# Transit frequency of a 0.5 µm n-channel MOSFET at 77 K

## Problem

A model n-channel silicon MOSFET has channel length $L$ = 0.5 µm, channel width $W$ = 50 µm and gate-oxide thickness $t_{ox}$ = 10 nm. The relative permittivity of the oxide is assumed to be $\varepsilon_r$ = 4. Source and body are grounded, the gate is at $V_{GS}$ = 0.9 V and the drain at $V_{DS}$ = 1.0 V.

Cooling changes two parameters of the model, the electron mobility $\mu$ in the channel and the threshold voltage $V_T$. Both are assumed values at each temperature:

| Temperature | Assumed mobility | Assumed threshold voltage |
|---|---|---|
| 77 K | 1500 cm²/(V s) | 0.7 V |
| 300 K | 500 cm²/(V s) | 0.5 V |

The transit frequency $f_T$ is the frequency at which the magnitude of the small-signal current gain, from gate to drain with the drain shorted to the source for signals, equals one.

**(a)** Find the drain current, the transconductance and the gate capacitance at 77 K.

**(b)** Find $f_T$ at 77 K, and the current gain at a signal frequency of 5 GHz.

**(c)** Find $f_T$ at 300 K, first at the same gate voltage and then at the same overdrive $V_{GS}-V_T$ as in the cold device.

**(d)** A second device has twice the width and half the oxide thickness, with the same length and mobility. Find its $f_T$ at 77 K, first at the overdrive of the first device and then at its drain current.

**(e)** Find the time that an electron takes to cross the channel at 77 K, and relate it to $f_T$.

## Premises and conventions

The coordinate $x$ runs from the source ($x=0$) to the drain ($x=L$). The channel potential $V(x)$ is measured from the source, and the drain current $I_D$ is positive when it flows into the drain. The overdrive is $V_{ov}=V_{GS}-V_T$. The derivation uses these premises:

1. The electron charge per unit area has the magnitude $q_n(x)=C_{ox}\,[V_{ov}-V(x)]$, where $C_{ox}=\varepsilon_r\varepsilon_0/t_{ox}$. The threshold voltage is the same along the whole channel.
2. Electrons move by drift with a constant mobility.
3. In saturation, $V_{DS}\ge V_{ov}$, the charge falls to zero at $x=L$, so that $V(L)=V_{ov}$. The pinched-off region has no length.
4. Overlap and fringe capacitances and series resistances are zero. All charge other than the channel electrons is independent of the gate voltage.
5. Channel charge and current follow the gate voltage without delay, and the signal current at the drain is the transconductance times the gate signal voltage.

The overdrive at 77 K is

$$V_{ov}=0.9\ \mathrm{V}-0.7\ \mathrm{V}=0.200\ \mathrm{V}.$$

At 300 K it is 0.400 V. Both values lie below $V_{DS}$, so the device is in saturation at both temperatures.

## Derivation of the formula

**Drain current.** The current is the same at every $x$:

$$I_D=W\mu\,q_n\frac{dV}{dx}=W\mu C_{ox}\,(V_{ov}-V)\frac{dV}{dx}.$$

Integration from source to drain gives

$$I_D L=W\mu C_{ox}\int_0^{V_{ov}}(V_{ov}-V)\,dV=\frac{W\mu C_{ox}V_{ov}^2}{2},$$

and therefore

$$I_D=\frac{\mu C_{ox}}{2}\,\frac{W}{L}\,V_{ov}^2 .$$

**Transconductance.** The derivative with respect to the gate voltage is

$$g_m=\frac{\partial I_D}{\partial V_{GS}}=\mu C_{ox}\frac{W}{L}V_{ov}.$$

**Gate capacitance.** Integrating the current equation from the source to a point $x$, instead of to the drain, gives

$$V_{ov}^2-(V_{ov}-V)^2=V_{ov}^2\,\frac{x}{L},$$

so that

$$V(x)=V_{ov}\left(1-\sqrt{1-\frac{x}{L}}\right),\qquad q_n(x)=C_{ox}V_{ov}\sqrt{1-\frac{x}{L}} .$$

The charge density falls from $C_{ox}V_{ov}$ at the source to zero at the drain. The magnitude of the total electron charge is

$$Q_n=W\int_0^L q_n\,dx=WLC_{ox}V_{ov}\int_0^1\sqrt{1-s}\;ds=\frac{2}{3}WLC_{ox}V_{ov},$$

with $s=x/L$. By charge neutrality, a change of the gate charge equals the change of $Q_n$, because the remaining charge is constant by premise 4. The gate capacitance is then

$$C_g=\frac{\partial Q_n}{\partial V_{GS}}=\frac{2}{3}WLC_{ox}.$$

Since $Q_n$ does not contain $V_{DS}$, the model has no capacitance between gate and drain in saturation.

**Current gain.** A gate signal of amplitude $v$ and frequency $f$ draws a gate current of magnitude $2\pi f C_g v$ and produces a drain current of magnitude $g_m v$. The current gain has the magnitude

$$|h_{21}|=\frac{g_m}{2\pi f C_g}.$$

Setting it to one gives

$$f_T=\frac{g_m}{2\pi C_g}=\frac{\mu C_{ox}(W/L)V_{ov}}{2\pi\cdot\frac{2}{3}WLC_{ox}},$$

$$\boxed{\,f_T=\frac{3\,\mu\,(V_{GS}-V_T)}{4\pi L^2}\,}$$

Width and oxide capacitance multiply $g_m$ and $C_g$ alike and cancel at fixed overdrive. The length enters twice: a shorter channel raises $g_m$ as $1/L$ and lowers $C_g$ as $L$. Temperature acts through $\mu$ and $V_T$.

## Solution

### (a) Current, transconductance and capacitance

Micrometres, picoseconds and femtofarads keep the powers of ten out of the arithmetic. The conversions are 1 m²/(V s) = 1 µm²/(V ps) and 1 fF/ps = 1 mA/V. The cold mobility becomes

$$\mu=1500\ \mathrm{cm^2/(V\,s)}=0.150\ \mathrm{\mu m^2/(V\,ps)}.$$

The oxide capacitance per unit area is

$$C_{ox}=\frac{4\times 0.00885\ \mathrm{fF/\mu m}}{0.0100\ \mathrm{\mu m}}=3.54\ \mathrm{fF/\mu m^2}.$$

With $W/L$ = 100, the transconductance is

$$g_m=0.150\ \mathrm{\frac{\mu m^2}{V\,ps}}\times 3.54\ \mathrm{\frac{fF}{\mu m^2}}\times 100\times 0.200\ \mathrm{V}=10.6\ \mathrm{mA/V}.$$

The square law gives $I_D=g_mV_{ov}/2$, and hence

$$I_D=\frac{1}{2}\times 10.6\ \mathrm{mA/V}\times 0.200\ \mathrm{V}=1.06\ \mathrm{mA}.$$

The gate capacitance is

$$C_g=\frac{2}{3}\times 50\ \mathrm{\mu m}\times 0.5\ \mathrm{\mu m}\times 3.54\ \mathrm{fF/\mu m^2}=59.0\ \mathrm{fF}.$$

### (b) Transit frequency and current gain of the cold device

The boxed formula gives

$$f_T=\frac{3\times 0.150\ \mathrm{\mu m^2/(V\,ps)}\times 0.200\ \mathrm{V}}{4\pi\,(0.5\ \mathrm{\mu m})^2}=0.0286\ \mathrm{ps^{-1}}=28.6\ \mathrm{GHz}.$$

The ratio $g_m/(2\pi C_g)$ formed from the results of part (a) has the same value.

Because $|h_{21}|$ varies as $1/f$ and equals one at $f_T$, the gain at the signal frequency is

$$|h_{21}|=\frac{f_T}{f}=\frac{28.6\ \mathrm{GHz}}{5\ \mathrm{GHz}}=5.73.$$

In decibels, $20\log_{10}|h_{21}|$ = 15.2 dB.

### (c) Comparison with the device at 300 K

**Same gate voltage.** At $V_{GS}$ = 0.9 V the warm device has an overdrive of 0.400 V, and

$$f_T=\frac{3\times 0.0500\ \mathrm{\mu m^2/(V\,ps)}\times 0.400\ \mathrm{V}}{4\pi\,(0.5\ \mathrm{\mu m})^2}=19.1\ \mathrm{GHz}.$$

Cooling at fixed gate voltage therefore multiplies $f_T$ by

$$\frac{\mu_{cold}}{\mu_{warm}}\times\frac{V_{ov,cold}}{V_{ov,warm}}=3\times 0.500=1.50.$$

The higher threshold voltage takes back part of the gain in mobility.

The comparison at the same gate voltage is extended to other gate voltages in the plot, which shows the boxed formula for both temperatures with $L$ = 0.5 µm and the assumed mobilities and threshold voltages held fixed. The cold line is steeper because of its higher mobility, but it starts from a higher threshold voltage. The lines cross at 0.800 V, and only above this gate voltage is the cold device the faster one.

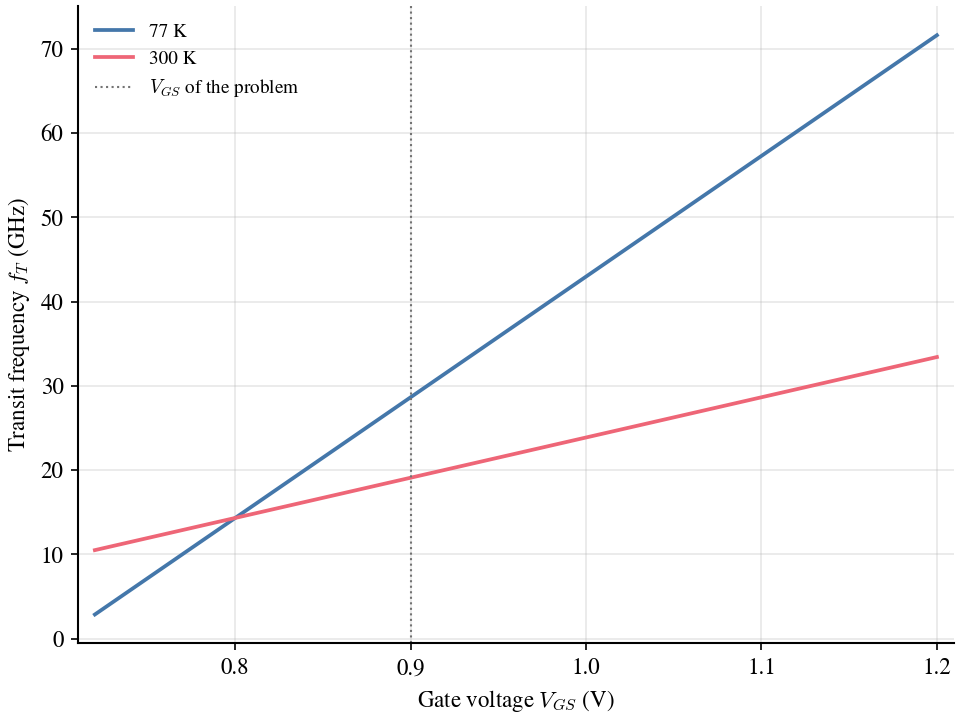

**Same overdrive.** The warm device reaches the cold overdrive of 0.200 V at a gate voltage of 0.5 V + 0.200 V = 0.700 V. Its transit frequency is then 9.55 GHz. The ratio of cold to warm transit frequency is now 3, which is the mobility ratio.

A statement that cooling raises $f_T$ by a certain factor thus needs the bias condition: the same two temperatures give two different factors.

### (d) Twice the width, half the oxide thickness

**Same overdrive.** Doubling $W$ and $C_{ox}$ multiplies both $g_m$ and $C_g$ by four:

$$f_T=\frac{42.5\ \mathrm{mA/V}}{2\pi\times 236\ \mathrm{fF}}=28.6\ \mathrm{GHz}.$$

This is the value of part (b). The drain current has also grown by a factor of four, to 4.25 mA.

**Same drain current.** The square law solved for the overdrive is

$$V_{ov}=\sqrt{\frac{2LI_D}{\mu C_{ox}W}} .$$

Inserting it in the boxed formula gives the transit frequency at a prescribed current:

$$f_T=\frac{3}{4\pi}\sqrt{\frac{2\mu I_D}{C_{ox}WL^3}} .$$

The product $C_{ox}W$ is four times larger, so the overdrive falls by a factor of two, to 0.100 V, and the transit frequency falls with it:

$$f_T=14.3\ \mathrm{GHz}.$$

Independence of width and oxide thickness holds at fixed overdrive. At fixed current, $f_T$ falls as $1/\sqrt{C_{ox}W}$, and mobility enters as $\sqrt{\mu}$ instead of $\mu$.

### (e) Transit time

The electron speed at $x$ is

$$\mu\frac{dV}{dx}=\frac{\mu V_{ov}}{2L\sqrt{1-x/L}} .$$

The speed grows without bound toward the drain, but the crossing time stays finite:

$$\tau=\int_0^L\frac{dx}{\mu\,dV/dx}=\frac{2L^2}{\mu V_{ov}}\int_0^1\sqrt{1-s}\;ds=\frac{4L^2}{3\mu V_{ov}} .$$

For the cold device,

$$\tau=\frac{4\,(0.5\ \mathrm{\mu m})^2}{3\times 0.150\ \mathrm{\mu m^2/(V\,ps)}\times 0.200\ \mathrm{V}}=11.1\ \mathrm{ps}.$$

Comparison with the boxed formula gives

$$f_T=\frac{1}{\pi\tau},$$

which is twice $1/(2\pi\tau)$. The factor of two follows from the square law. The transit time is the ratio of total charge to total current, $\tau=Q_n/I_D$, whereas $f_T$ contains the ratio of their derivatives. The charge is linear in the overdrive, so $C_g=Q_n/V_{ov}$. The current is quadratic, so $g_m=2I_D/V_{ov}$. Hence $g_m/C_g=2/\tau$.

## Results

| Device and bias | Overdrive (V) | Transit frequency (GHz) |
|---|---|---|
| First device, 77 K, gate at 0.9 V | 0.200 | 28.6 |
| First device, 300 K, same gate voltage | 0.400 | 19.1 |
| First device, 300 K, same overdrive | 0.200 | 9.55 |
| Second device, 77 K, same overdrive | 0.200 | 28.6 |
| Second device, 77 K, same drain current | 0.100 | 14.3 |

These are results of the model with its assumed mobilities, threshold voltages and oxide permittivity, under premises 1 to 5.